# Tip curl from a stress gradient: the assumption of an unstretched midplane

## Statement

An isotropic film of Young's modulus $E$, Poisson ratio $\nu$ and thickness $t$ carries the equibiaxial residual stress $\sigma(z)=\sigma_0+Gz$ before release. Released as a cantilever of length $L$, it takes the curvature $\kappa_0$ and the small tip deflection $\delta_0$,

$$\kappa_0=\frac{(1-\nu)G}{E},\qquad \delta_0=\frac{(1-\nu)GL^2}{2E},$$

provided that its midplane can bend equally in both directions without stretching. When this assumption is dropped, a long strip of width $b$ has, to first order in $\kappa_0^2b^4/t^2$,

$$\boxed{\;\delta=\frac{(1-\nu)GL^2}{2E}\left[1-\frac{(1-\nu)^3G^2b^4}{60\,E^2t^2}\right]\;}$$

The correction reduces the curl. It also brings in the thickness, which is absent from $\delta_0$ at given $G$.

**Conventions and premises.** The coordinate $z$ runs upward from the midplane, $x$ along the beam from its root and $y$ across it, with $|y|\le b/2$. Tension is positive, and so is upward deflection $w$; $G>0$ then curls the tip upward. Strains and slopes are small, and $E$ and $\nu$ are uniform. The root fixes the height and slope of the beam axis but leaves the cross-section free to curve. With $L\gg b$, end regions are left out and every cross-section has the same shape and strain.

## Where the assumption enters

Release first removes $\sigma_0$ by a uniform in-plane strain. If the midplane then stays unstretched while both curvatures equal $\kappa$, the remaining stress is

$$\sigma_x=\sigma_y=Gz-\frac{E}{1-\nu}\,\kappa z .$$

Zero bending moment gives $\kappa=\kappa_0$, and integrating this curvature twice from the root gives $\delta_0=\kappa_0L^2/2$.

The midplane strains must, however, satisfy the compatibility condition for a shallow surface,

$$\partial_y^2\varepsilon_x+\partial_x^2\varepsilon_y-2\,\partial_x\partial_y\varepsilon_{xy}=(\partial_x\partial_yw)^2-\partial_x^2w\,\partial_y^2w .$$

For two equal curvatures $\kappa_0$ the right side is $-\kappa_0^2$, whereas an unstretched midplane makes the left side zero. The simple derivation drops this term of second order in curvature.

## Proof of the correction

**Midplane strain.** Let $w=\kappa x^2/2+f(y)$, with $\kappa$ to be found. The strains do not depend on $x$, so compatibility becomes $\varepsilon_x''=-\kappa f''$. By symmetry in $y$ and zero net axial force,

$$\varepsilon_x=-\kappa f,\qquad \int_{-b/2}^{b/2}f\,dy=0,$$

where the second equation fixes the zero of $f$. In-plane equilibrium and the free edges make the transverse and shear forces vanish. The stretching energy per area is therefore $Et\kappa^2f^2/2$.

**Energy.** The stress gradient acts as a natural curvature $\kappa_0$ in both directions. With $D=Et^3/[12(1-\nu^2)]$, the energy per length is, apart from a constant,

$$U=\int_{-b/2}^{b/2}\left\{\frac D2\left[(\kappa-\kappa_0)^2+(f''-\kappa_0)^2+2\nu(\kappa-\kappa_0)(f''-\kappa_0)\right]+\frac{Et}{2}\kappa^2f^2\right\}dy .$$

No load acts beyond any section, so its total bending moment is zero and $\partial U/\partial\kappa=0$.

**Scaling.** Set $k=\kappa/\kappa_0$, $\eta=y/b$, $f=\kappa_0b^2g(\eta)$ and $p=\kappa_0^2b^4/t^2$. Write $q=1+\nu-\nu k$, and let primes on $g$ denote derivatives with respect to $\eta$. Completing the square gives

$$\frac{2U}{Db\kappa_0^2}=(1-\nu^2)(k-1)^2+\int_{-1/2}^{1/2}\left[(g''-q)^2+12(1-\nu^2)p\,k^2g^2\right]d\eta .$$

**First order in $p$.** At $p=0$ the minimising profile with zero mean is $g=q(\eta^2/2-1/24)$. A change of this profile of order $p$ alters the minimum energy only at order $p^2$, so it may be inserted in the stretching term. Since

$$\int_{-1/2}^{1/2}\left(\frac{\eta^2}{2}-\frac1{24}\right)^2d\eta=\frac1{720},$$

the energy to first order is

$$(1-\nu^2)\left[(k-1)^2+\frac{p}{60}\,k^2q^2\right].$$

At $k=1$ the derivative of $k^2q^2$ is $2(1-\nu)$. Setting the derivative of the energy to zero yields

$$k=1-\frac{(1-\nu)p}{60}.$$

Multiplication by $\delta_0$ and insertion of $\kappa_0$ prove the boxed result. ∎

**Geometric form.** In the uncorrected shape the edges stand higher than the axis by $s=\kappa_0b^2/8$. The fractional loss of curl is therefore

$$\frac{\delta_0-\delta}{\delta_0}=\frac{16}{15}(1-\nu)\left(\frac st\right)^2 .$$

The edge rise relative to the thickness sets the correction. At fixed $G$, $E$ and $\nu$, doubling the width multiplies the fractional loss by 16, and halving the thickness multiplies it by 4.

## Size in a sputtered aluminium nitride cantilever

The cantilever is represented by an isotropic model film with assumed $E=$ 300 GPa and assumed $\nu=$ 0.25. The given values are $G=$ 100 MPa/µm, $t=$ 1 µm, $L=$ 400 µm and $b=$ 80 µm. The numbers below belong to this model.

The uncorrected curvature is 250 m⁻¹, which gives $\delta_0=$ 20 µm. The edge rise is 0.200 µm. The first correction to the tip deflection is −0.640 µm, or −3.20 %, leaving $\delta=$ 19.4 µm.

## Check without expansion in $p$

The same energy can be minimised for finite $p$. Define $a$ by $a^4=3(1-\nu^2)p\,k^2$. The profile then obeys

$$g''''+4a^4g=0,\qquad g''=q,\quad g'''=0\quad\text{at }\eta=\pm\tfrac12 .$$

Its solution is

$$g=q\,\frac{P\cosh a\eta\,\cos a\eta+Q\sinh a\eta\,\sin a\eta}{a^2(\sinh a+\sin a)},$$

$$P=\sinh\tfrac a2\cos\tfrac a2-\cosh\tfrac a2\sin\tfrac a2,\qquad Q=\sinh\tfrac a2\cos\tfrac a2+\cosh\tfrac a2\sin\tfrac a2 .$$

Inserting it leaves an energy that depends on $k$ alone:

$$(1-\nu^2)(k-1)^2+q^2\Phi(a),\qquad \Phi(a)=1-\frac2a\,\frac{\cosh a-\cos a}{\sinh a+\sin a}.$$

For small $a$, $\Phi$ tends to $a^4/180$, which reproduces the first-order energy. The stationary point near $k=1$ gives the last column below; the other parameters are unchanged.

| Width $b$ (µm) | First-order loss of curl (%) | Loss from finite-$p$ energy (%) |
|---:|---:|---:|
| 40 | 0.200 | 0.198 |
| 60 | 1.01 | 0.971 |
| 80 | 3.20 | 2.82 |

At these three widths the first-order formula overstates the loss, while both calculations give a tip deflection below $\delta_0$.

The first-order loss of curl is compared with the loss from the finite-$p$ energy as the width $b$ varies, with $E=$ 300 GPa, $\nu=$ 0.25, $G=$ 100 MPa/µm and $t=$ 1 µm held fixed. The two curves nearly coincide for narrow strips, and the first-order curve rises increasingly above the other as the strip widens.

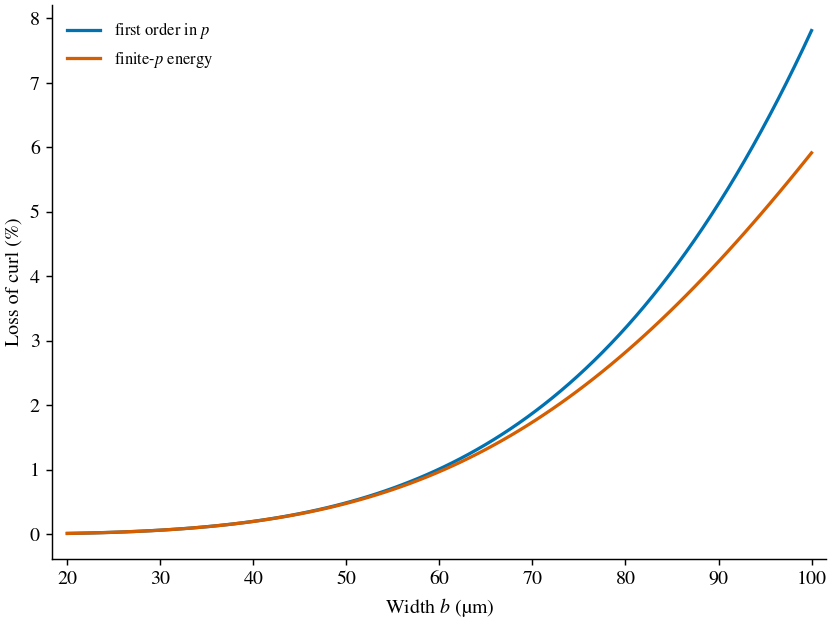

